Dear colleague,

Your question about the microwave response of a magnetised ferrite can be settled as a worked problem. The medium is a model ferrite standing in for nickel ferrite, so the numbers below belong to the model.

## Problem

A ferrite is saturated along $+z$. Inside it the static field $H$ also points along $+z$, with $\mu_0H=$ 0.45 T. A weak, uniform internal field $\mathbf h$ oscillates at $f=$ 10 GHz in the $xy$ plane. The assumed material parameters are $\mu_0M_s=$ 0.33 T, $g=$ 2.2 and Gilbert damping $\alpha=$ 0.01. Exchange and anisotropy torques are left out of the model.

1. Confirm that the drive lies below resonance, meaning $\omega<\omega_0$.
2. Derive the relative permeability tensor and evaluate its elements for $\alpha=0$.
3. Find the permeabilities for the two circular polarisations.
4. Restore the damping. Find the power density absorbed from a circular field of magnitude $h_0=$ 80 A/m, for each sense of rotation.

## Solution

**Conventions.** I use SI units, phasors with $e^{+i\omega t}$, and $\mathbf b=\mu_0\hat\mu\,\mathbf h$. The gyromagnetic ratio is taken positive, $\gamma=g\mu_B/\hbar$. Define

$$\omega_0=\gamma\mu_0H,\qquad \omega_M=\gamma\mu_0M_s .$$

**1. Position relative to resonance.** The assumed $g$ gives $\gamma/2\pi=$ 30.79 GHz/T. Multiplying by the two fields in tesla,

- $\omega_0/2\pi=$ 13.86 GHz,
- $\omega_M/2\pi=$ 10.16 GHz.

The drive frequency is smaller than $\omega_0/2\pi$, so we are below resonance in frequency. Equivalently, the internal field exceeds the value $\omega/\gamma=$ 0.325 T at which this frequency would meet $\omega_0$.

**2. The tensor.** Start from the Landau–Lifshitz–Gilbert equation,

$$\frac{d\mathbf M}{dt}=-\gamma\mu_0\,\mathbf M\times\mathbf H_{\rm tot}+\frac{\alpha}{M_s}\,\mathbf M\times\frac{d\mathbf M}{dt}.$$

Insert $\mathbf M=M_s\hat z+\mathbf m$ and $\mathbf H_{\rm tot}=H\hat z+\mathbf h$, with $\mathbf m$ transverse to first order. The field torque contains

$$\mathbf M\times\mathbf H_{\rm tot}=\hat z\times(M_s\mathbf h-H\mathbf m)+\mathbf m\times\mathbf h .$$

The last term is of second order and is dropped. To first order the damping term is $\alpha\,\hat z\times d\mathbf m/dt$. Replacing $d/dt$ by $i\omega$ gives

$$i\omega\,\mathbf m=\hat z\times\left[(\omega_0+i\alpha\omega)\,\mathbf m-\omega_M\mathbf h\right].$$

Damping therefore enters through the single replacement $\omega_0\to\Omega=\omega_0+i\alpha\omega$. In components,

$$\begin{pmatrix}\Omega&-i\omega\\ i\omega&\Omega\end{pmatrix}\begin{pmatrix}m_x\\m_y\end{pmatrix}=\omega_M\begin{pmatrix}h_x\\h_y\end{pmatrix}.$$

The determinant is $\Omega^2-\omega^2$. Inverting the matrix and using $\mathbf b=\mu_0(\mathbf h+\mathbf m)$, we obtain the Polder tensor

$$\hat\mu=\begin{pmatrix}\mu&i\kappa&0\\-i\kappa&\mu&0\\0&0&1\end{pmatrix},\qquad \mu=1+\frac{\Omega\,\omega_M}{\Omega^2-\omega^2},\qquad \kappa=\frac{\omega\,\omega_M}{\Omega^2-\omega^2}.$$

The element $\mu_{zz}=1$ follows because $m_z$ vanishes to first order.

For $\alpha=0$ we have $\Omega=\omega_0$. The factors of $2\pi$ cancel, so ordinary frequencies may be inserted:

$$\mu=1+\frac{(13.86\ \text{GHz})(10.16\ \text{GHz})}{(13.86\ \text{GHz})^2-(10\ \text{GHz})^2}=2.53,$$

$$\kappa=\frac{(10\ \text{GHz})(10.16\ \text{GHz})}{(13.86\ \text{GHz})^2-(10\ \text{GHz})^2}=1.10.$$

Both are dimensionless. A field along $x$ thus produces a flux density along $y$ as well, with amplitude ratio $|b_y/b_x|=\kappa/\mu=$ 0.436. The factor $-i$ in $b_y=-i\kappa\mu_0h_x$ makes it lag by a quarter period.

**3. Circular polarisations.** Apply the tensor to $\mathbf h_\pm=h_0(1,\mp i,0)$. The upper sign represents the real field $h_0(\cos\omega t,\sin\omega t,0)$, which turns counterclockwise when seen from $+z$ looking back at the origin. Without drive and damping, the equation of motion is $d\mathbf m/dt=\omega_0\,\hat z\times\mathbf m$, which turns in the same sense. Hence "$+$" is the co-rotating field.

The first component of $\hat\mu\,\mathbf h_+$ is $(\mu+\kappa)h_0$ and the second is $-i(\mu+\kappa)h_0$. So $\mathbf h_+$ is an eigenvector with eigenvalue $\mu+\kappa$. In the same way $\mathbf h_-$ has eigenvalue $\mu-\kappa$. Since $\Omega^2-\omega^2=(\Omega-\omega)(\Omega+\omega)$, one factor cancels in each case:

$$\mu_\pm=\mu\pm\kappa=1+\frac{\omega_M}{\Omega\mp\omega}.$$

For $\alpha=0$ the numbers are

$$\mu_+=1+\frac{10.16\ \text{GHz}}{(13.86-10)\ \text{GHz}}=3.63,$$

$$\mu_-=1+\frac{10.16\ \text{GHz}}{(13.86+10)\ \text{GHz}}=1.43.$$

Half their sum returns $\mu$, and half their difference returns $\kappa$. The resonant denominator $\omega_0-\omega$ appears in $\mu_+$ but cancels from $\mu_-$.

**4. Damping and absorbed power.** Write $\mu_\pm=\mu_\pm'-i\mu_\pm''$. Separating the fraction into real and imaginary parts gives

$$\mu_\pm''=\frac{\alpha\omega\,\omega_M}{(\omega_0\mp\omega)^2+(\alpha\omega)^2}.$$

Both values are positive. To see that this means absorption, average the power density $\mathbf h\cdot\partial\mathbf b/\partial t$ over a period:

$$p_\pm=\tfrac12\,\mathrm{Re}\left(\mathbf h_\pm^*\cdot i\omega\mu_0\mu_\pm\mathbf h_\pm\right)=\omega\mu_0\mu_\pm''h_0^2 .$$

The factor $\tfrac12$ has cancelled because $|\mathbf h_\pm|^2=2h_0^2$ for a circular field. In units, $\text{s}^{-1}\cdot(\text{T m/A})\cdot(\text{A/m})^2=\text{W/m}^3$, and $10^6\ \text{W/m}^3=1\ \text{W/cm}^3$.

| Field | $\mu_\pm$ for $\alpha=0$ | $\mu_\pm''$ with damping | $p_\pm$ (W/cm³) |
|---|---|---|---|
| co-rotating (+) | 3.63 | 0.0683 | 34.5 |
| counter-rotating (−) | 1.43 | 0.00179 | 0.902 |

At equal field magnitude, the co-rotating field deposits 38.2 times the power of the counter-rotating one.

The absorbed power density $p_\pm$ is plotted against the drive frequency below resonance, with $\mu_0H=$ 0.45 T, $\mu_0M_s=$ 0.33 T, $g=$ 2.2, $\alpha=$ 0.01 and $h_0=$ 80 A/m held fixed. The two curves lie close together at low frequency and separate as the drive approaches $\omega_0/2\pi=$ 13.86 GHz, just beyond the plotted range. There the co-rotating absorption climbs steeply, while the counter-rotating one keeps rising only slowly.

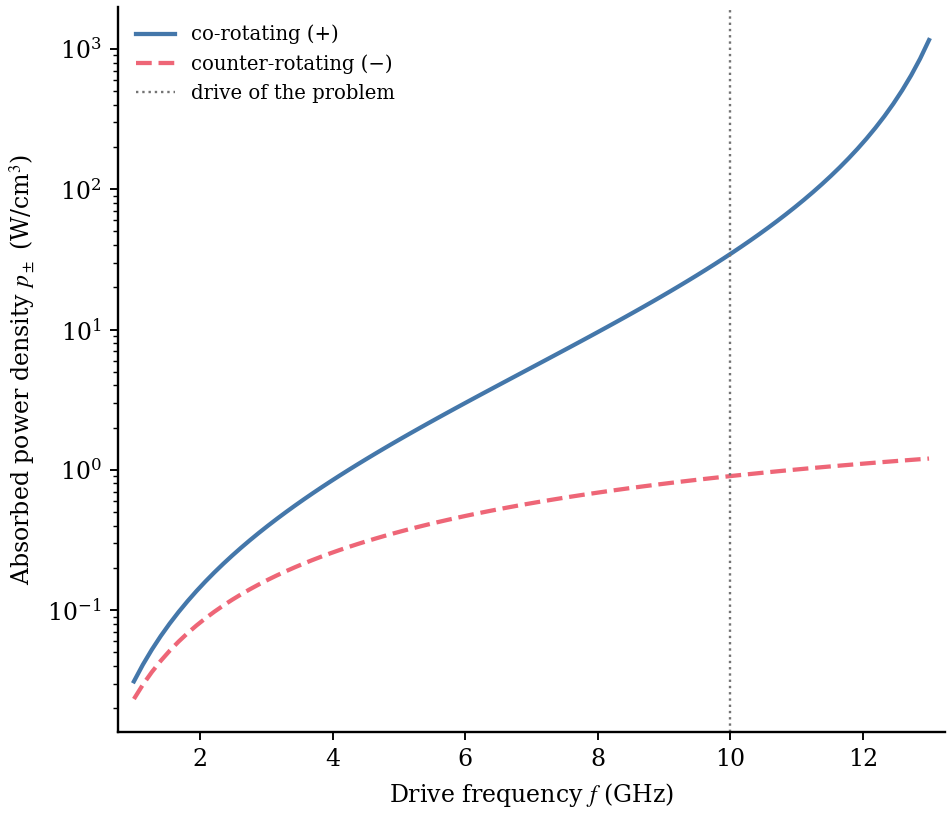

**Two checks on the approximations.** Damping also changes the real part, through

$$\mu_+'-1=\frac{\omega_M}{\omega_0-\omega}\,\frac{1}{1+\delta^2},\qquad \delta=\frac{\alpha\omega}{\omega_0-\omega}.$$

Here $\delta^2=$ 6.72 × 10⁻⁴, so the undamped $\mu_+$ describes the real part to the three figures quoted. For $\mu_-$ the denominator of $\delta$ becomes $\omega_0+\omega$, and the correction is smaller still.

The linearisation requires $|\mathbf m|\ll M_s$. For the co-rotating field the transverse magnetisation has magnitude

$$\frac{m}{M_s}=\frac{\gamma\mu_0h_0}{\sqrt{(\omega_0-\omega)^2+(\alpha\omega)^2}},$$

which equals 8.02 × 10⁻⁴. The discarded torque $\mathbf m\times\mathbf h$ is at most this fraction of the retained driving torque $M_s\hat z\times\mathbf h$.